# Energy errors of a truncated Coulomb interaction

A Gaussian charge of $+1\,e$ and width $\sigma=0.5$ Å stands in for an isolated ion in a cubic periodic cell of side $L$. Its electrostatic energy is computed with the $1/r$ interaction set to zero beyond a distance $R$. A small $R$ loses repulsion within the charge; a large $R$ adds repulsion from its periodic images. The curves show these two errors separately, and the markers show the size of their sum for $L=8$ Å.

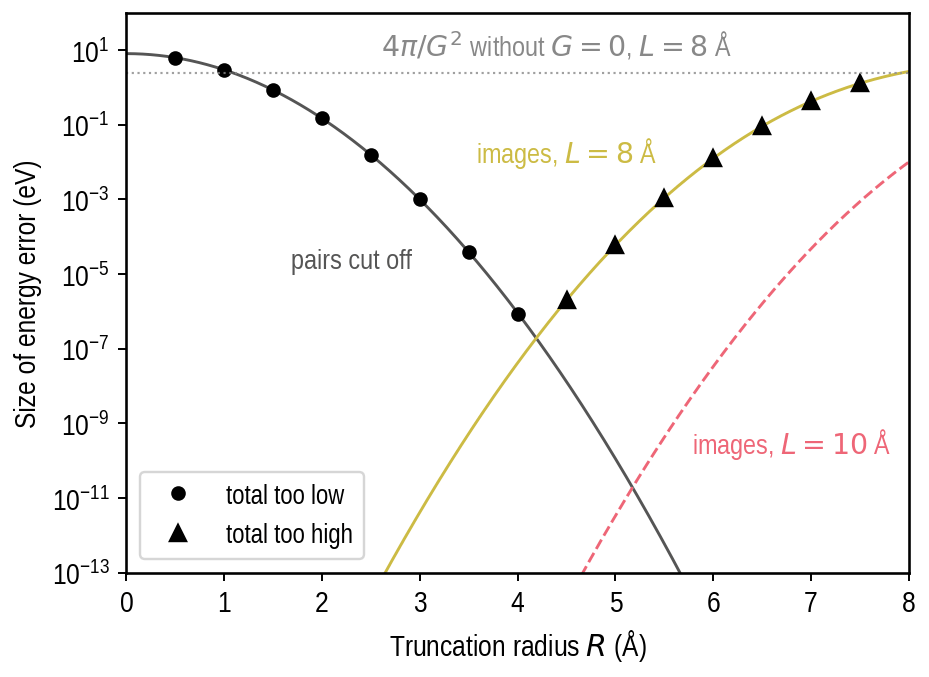

1. **Start at the left end of the grey curve.** At $R=0$ every pair is cut off, so the error is the whole self-energy, about 8 eV. This is the scale for everything else.

2. **Compare the dotted line.** Using $4\pi/G^2$ without its $G=0$ term adds a uniform neutralizing background. The resulting error is roughly 30% of the self-energy. Truncation does better throughout the range between the dotted line's meetings with the two solid curves.

3. **Follow the markers at $10^{-3}$ eV.** One circle and one triangle lie almost at this height. Between them is a window about 2.5 Å wide in which the error is below about 1 meV. Both walls are steep because the Gaussian tails are: the lost energy falls as $e^{-R^2/4\sigma^2}$.

4. **Find where the solid curves cross.** Here the two errors are equal in size and opposite in sign, so the total error passes through zero. The height of the crossing is the fairer measure of accuracy, since the zero itself is a cancellation.

5. **Move to the crossing of the grey and dashed curves.** Both crossings lie near $R=L/2$, where the loss scales as $e^{-L^2/16\sigma^2}$. Going from 8 to 10 Å should therefore lower the crossing by a factor of about $e^{-9}\approx10^{-4}$. Count the decades between the two crossings to test this.

Such rapid gains belong to Gaussian tails. Real ions have exponential tails and need larger cells, with $L$ and $R$ converged together.